RING WITH ATTACHED POINT MASSES: SPLITTING OF FLEXURAL MODE n

1. What I want, and what I assume

A ring gyroscope works with two in-plane flexural modes that have the same shape and differ by a rotation about the axis. On a perfect ring they share one frequency f₀. I attach small masses m_j at angles p_j and ask for the difference Δf = f_high − f_low of the two new frequencies. The claim to be derived is

Δf/f₀ = [(n² − 1)/(n² + 1)] |Σ_j m_j exp(2i n p_j)| / M,

to first order in the attached masses, with M the mass of the bare ring and n ≥ 2 the number of wavelengths around the circumference.

My premises are these.

(a) The ring is homogeneous and isotropic, with centreline radius R, radial width t, axial height H, density ρ and Young's modulus E. Its mass is M = 2πRtHρ.

(b) The ring is thin, t ≪ R. I keep the translational inertia of the centreline and the bending energy. I drop the rotary inertia and the shear of the cross sections, and I take each fibre to be in uniaxial stress along the tangent.

(c) The motion is small, undamped and in the plane of the ring. The centreline does not stretch. The supports exert no force on the ring, and the chip does not rotate.

(d) Each attached body is a point mass on the centreline. It moves with the ring and adds no stiffness.

(e) The total attached mass m_tot = Σ_j m_j is small compared with M. I keep terms of first order in the m_j.

(f) I describe the motion by a finite set of harmonics around the ring, up to some order N ≥ n. The first-order result will turn out not to depend on N.

Conventions: θ is the angle around the ring, w(θ) is the radial displacement, positive outward, and v(θ) is the tangential displacement, positive towards increasing θ. A prime means d/dθ and a dot means d/dt. Angles in formulas are in radians.

2. The shape of the motion

A point of the centreline moves from R e_r to (R + w) e_r + v e_θ. Since e_r′ = e_θ and e_θ′ = −e_r, the tangent vector of the deformed line is

(w′ − v) e_r + (R + w + v′) e_θ.

To first order in the displacements its length is R + w + v′. Before the deformation it was R. No stretching therefore means

v′ = −w.

For harmonic n I write the radial displacement with two coordinates a and b:

w = a cos nθ + b sin nθ.

Integrating v′ = −w gives

v = (−a sin nθ + b cos nθ)/n.

The integration constant would be a rigid rotation of the ring. It belongs to harmonic 0, and I count it there. Harmonic 1 has w = cos θ, v = −sin θ and its partner turned by a quarter circle. These are the two rigid translations.

Where the radial motion has an antinode, the tangential motion has a node, and the tangential amplitude is smaller by the factor n. An attached mass therefore carries more kinetic energy at a radial antinode than at a radial node.

3. Energies of the bare ring

Bending energy. In polar form the deformed line is r(θ) = R + w(θ). The tangential displacement relabels points along the line, and this changes r(θ) at second order only, because the undeformed radius is constant. The curvature of a plane curve in polar form is

k = (r² + 2r′² − r r″)/(r² + r′²)^(3/2).

I insert r = R + w and keep first-order terms. The numerator is R² + 2Rw − Rw″, and the denominator is R³(1 + 3w/R). Hence

k = 1/R − (w + w″)/R².

The change of curvature is −(w + w″)/R². It vanishes for harmonic 1, as it must for a translation.

With the second moment of area J = Ht³/12, the bending energy per unit length is ½EJ times the squared change of curvature. The length element is R dθ, so

U = (EJ/2R³) ∫₀^2π (w + w″)² dθ.

For harmonic n, w″ = −n²w, so w + w″ = −(n² − 1)w. The integral of w² over the circle is π(a² + b²). Therefore

U = ½K(a² + b²), K = πEJ(n² − 1)²/R³.

Kinetic energy. The mass per radian is M/(2π). The integrals are π(ȧ² + ḃ²) for the radial part and π(ȧ² + ḃ²)/n² for the tangential part. Therefore

T = ½μ(ȧ² + ḃ²), μ = M(n² + 1)/(2n²).

Both coordinates have the same stiffness and the same modal mass, and no cross term ab appears. The bare ring thus has a double eigenvalue

λ₀ = (2πf₀)² = K/μ = [EJ/(ρtHR⁴)] n²(n² − 1)²/(n² + 1).

In the last step I used M = 2πRtHρ.

I need one more property of this formula. For n ≥ 1 the factor n²/(n² + 1) increases with n, and so does (n² − 1)². Hence λ₀ increases strictly with n. Harmonics 0 and 1 have eigenvalue 0. No other harmonic shares the eigenvalue of a given n ≥ 2.

4. Kinetic energy of the attached masses

Mass j has kinetic energy ½m_j(ẇ² + v̇²), taken at θ = p_j. I abbreviate c = cos np_j and s = sin np_j. Then

ẇ² + v̇² = ȧ²(c² + s²/n²) + ḃ²(s² + c²/n²) + 2ȧḃ cs(1 − 1/n²).

The double-angle formulas c² = (1 + cos 2np_j)/2, s² = (1 − cos 2np_j)/2 and 2cs = sin 2np_j turn this into

ẇ² + v̇² = [(n² + 1)/(2n²)](ȧ² + ḃ²) + [(n² − 1)/(2n²)][(ȧ² − ḃ²) cos 2np_j + 2ȧḃ sin 2np_j].

The first part loads both coordinates equally. The second part distinguishes between them, and it depends on position through the angle 2np_j.

I now add all the masses. Define the complex sum

S = Σ_j m_j exp(2i n p_j) = X + iY,

so that X = Σ_j m_j cos 2np_j and Y = Σ_j m_j sin 2np_j. The attached masses add to the modal mass matrix μ·1 the symmetric matrix

D = [(n² + 1)/(2n²)] m_tot · 1 + [(n² − 1)/(2n²)] Q,

where Q has the rows (X, Y) and (Y, −X).

5. Why the other harmonics do not enter at first order

A point mass does not respect the orthogonality of the harmonics. It couples harmonic n to all the others that I keep, including the rigid motions. I have to show that this coupling leaves the first-order result alone.

Let q = (a, b) be the coordinates of harmonic n, and let z collect the coordinates of all other harmonics up to N. For motion at angular frequency ω I set λ = ω². The bare ring gives no terms between q and z, because different harmonics are orthogonal in both U and T. The equations of motion are then

[K − λ(μ + D)] q − λC z = 0,

[K_z − λ(μ_z + D_z)] z − λCᵀ q = 0.

K_z and μ_z are the diagonal stiffness and mass matrices of the other harmonics. C and D_z come from the attached masses, so both are of first order in the m_j.

Near λ₀ the matrix K_z − λμ_z is invertible, since no other harmonic has the eigenvalue λ₀. A small enough D_z does not change this. I can therefore solve the second equation for z and insert it into the first:

{K − λ(μ + D) − λ²C[K_z − λ(μ_z + D_z)]⁻¹Cᵀ} q = 0.

The last term contains C twice. It is of second order in the attached masses for every fixed N, so it drops out here.

Now I write λ = λ₀ + δ. The stiffness matrices are symmetric and the mass matrices are symmetric and positive definite, so a first-order change of the mass matrix moves each eigenvalue by an amount of first order. Thus δ is of first order, and the product δD is of second order. With K = λ₀μ what remains is

(δμ + λ₀D) q = 0.

So q must be an eigenvector of D. If d is its eigenvalue,

δ/λ₀ = −d/μ.

The sign is as expected: added mass lowers the frequency.

6. The two frequencies and their difference

The matrix Q has trace 0 and determinant −(X² + Y²). Its eigenvalues are therefore +|S| and −|S|, and those of D are

d± = [(n² + 1)m_tot ± (n² − 1)|S|]/(2n²).

I divide by μ = M(n² + 1)/(2n²) and introduce γ = (n² − 1)/(n² + 1):

d±/μ = (m_tot ± γ|S|)/M.

Frequency is proportional to √λ, so its relative change is half that of λ. The two frequencies are

f_low = f₀[1 − (m_tot + γ|S|)/(2M)],

f_high = f₀[1 − (m_tot − γ|S|)/(2M)].

Subtracting them gives the result:

Δf/f₀ = γ|S|/M = [(n² − 1)/(n² + 1)] |Σ_j m_j exp(2i n p_j)| / M.

The halves from the square root disappear because the two modes move in opposite directions from their mean. The mean itself is f₀[1 − m_tot/(2M)] and does not depend on where the masses sit.

7. Checks and consequences

One mass. I can repeat the case of a single mass m without matrices. By symmetry one mode has a radial antinode at the mass and the other has a radial node there. For unit amplitude the first gains the modal mass m and the second gains m/n². Half of each gain, divided by μ, gives the relative frequency drops

(m/M) n²/(n² + 1) and (m/M)/(n² + 1).

Their difference is (m/M)(n² − 1)/(n² + 1). This agrees with the general formula, for which |S| = m.

Orientation. Consider the shape w = cos n(θ − ψ), that is a = cos nψ and b = sin nψ. The quadratic form of Q for this shape is

X cos 2nψ + Y sin 2nψ = |S| cos(arg S − 2nψ).

It is largest when 2nψ = arg S. The low-frequency mode therefore has a radial antinode at

ψ = arg S/(2n),

and further antinodes at steps of π/n. The high-frequency mode is turned from it by π/(2n).

Two equal masses. If they are separated by π/(2n), their phases 2np_j differ by π and their contributions to S cancel. The first-order split is then zero, although both frequencies have dropped.

P equal masses at equal spacing. The phases advance by 4πn/P from one mass to the next. The sum is a geometric series, and it vanishes unless P divides 2n. For n = 3, four equally spaced equal masses leave no first-order split, while three add up fully.

Trimming. Any given S can be cancelled by one further mass of size |S| placed at

p = ψ + π/(2n).

Its phase is 2np = arg S + π, so it contributes −S. The pair is then degenerate again to first order, with both frequencies at f₀[1 − (m_tot + |S|)/(2M)].

8. Illustration: solder balls on a silicon ring, n = 3

I take a single ring of polycrystalline silicon with fine, randomly oriented grains, so that premise (a) holds on the scale of the cross section. The dimensions are R = 1 mm, t = 20 µm and H = 40 µm. The density is an assumed 2300 kg/m³. The mass of this model ring is M = 1.16 × 10⁻⁸ kg.

Young's modulus. The compiled elastic constants of silicon (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. I assume that every grain carries the same strain, which is Voigt's premise. The effective stiffness is then the orientation average of the stiffness tensor. Averaging preserves the two full contractions C_iijj and C_ijij. For a cubic crystal they are 3C₁₁ + 6C₁₂ and 3C₁₁ + 6C₄₄. For an isotropic solid with bulk modulus B and shear modulus G they are 9B and 3B + 10G. Equating them gives

B = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,

G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa,

E = 9BG/(3B + G) = 166 GPa.

Bare frequency. With J/(tH) = t²/12 the formula of section 3 becomes

f₀ = (1/2π) [n(n² − 1)/√(n² + 1)] [t/(√12 R²)] √(E/ρ) = 59.20 kHz.

The balls. Three solder balls are attached, with these masses and angles:

ball 1: 4 × 10⁻¹² kg at 0°
ball 2: 3 × 10⁻¹² kg at 10°
ball 3: 5 × 10⁻¹² kg at 75°

For n = 3 each angle is multiplied by 2n = 6 before the sum is taken. I find

X = 5.50 × 10⁻¹² kg, Y = 7.60 × 10⁻¹² kg, |S| = 9.38 × 10⁻¹² kg.

The prefactor is γ = (9 − 1)/(9 + 1) = 4/5. The relative split is

Δf/f₀ = (4/5)|S|/M = 6.49 × 10⁻⁴,

and the split itself is Δf = 38.4 Hz. The mean of the two frequencies drops by f₀ m_tot/(2M) = 30.7 Hz. Since X and Y are both positive, arg S = arctan(Y/X), and the low-frequency mode has a radial antinode at ψ = 9.02°.

Check with the coupling included. I keep the harmonics 0 to 6, which gives thirteen coordinates: one rotation, two translations and five flexural pairs. Solving the full eigenvalue problem with the three balls gives a split of 38.3 Hz. This agrees with the first-order value within three percent. With all ball masses reduced to a thousandth, the two calculations agree within one percent, as they should if the difference is of second order.

Trimming. A fourth ball of mass |S| = 9.38 × 10⁻¹² kg at ψ + π/6, which is 39.0°, cancels the first-order split. The thirteen-coordinate calculation then leaves 0.076 Hz, less than a twentieth of the split before trimming.

The plot below shows the first-order split for n = 3 against the angle of the fourth ball, for a fourth ball of mass |S| and for one of half that mass, with the ring and the other three balls held as above. Both curves are lowest at ψ + π/6 = 39.0°, but only the ball of mass |S| brings the split to zero there, while the lighter one leaves half of the original split. Near ψ = 9.02° the added ball makes the split larger than it was without it.

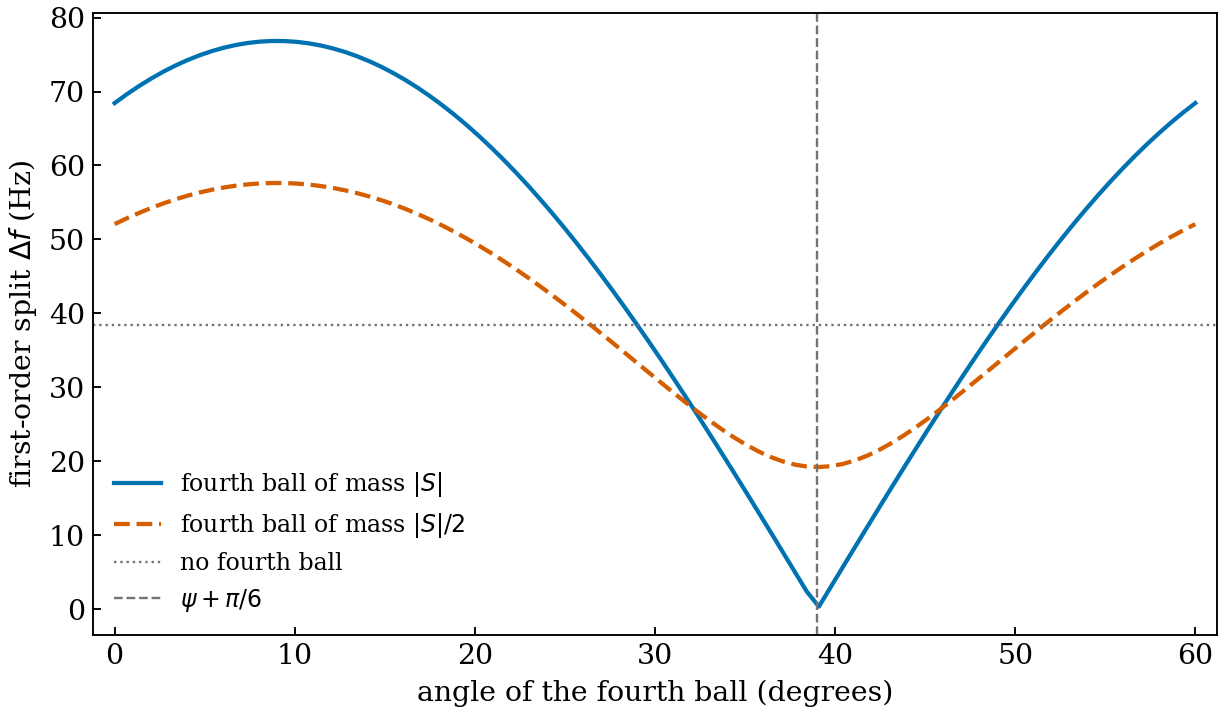

The frequencies and the relative split belong to this model ring, because M and f₀ both rest on the assumed density.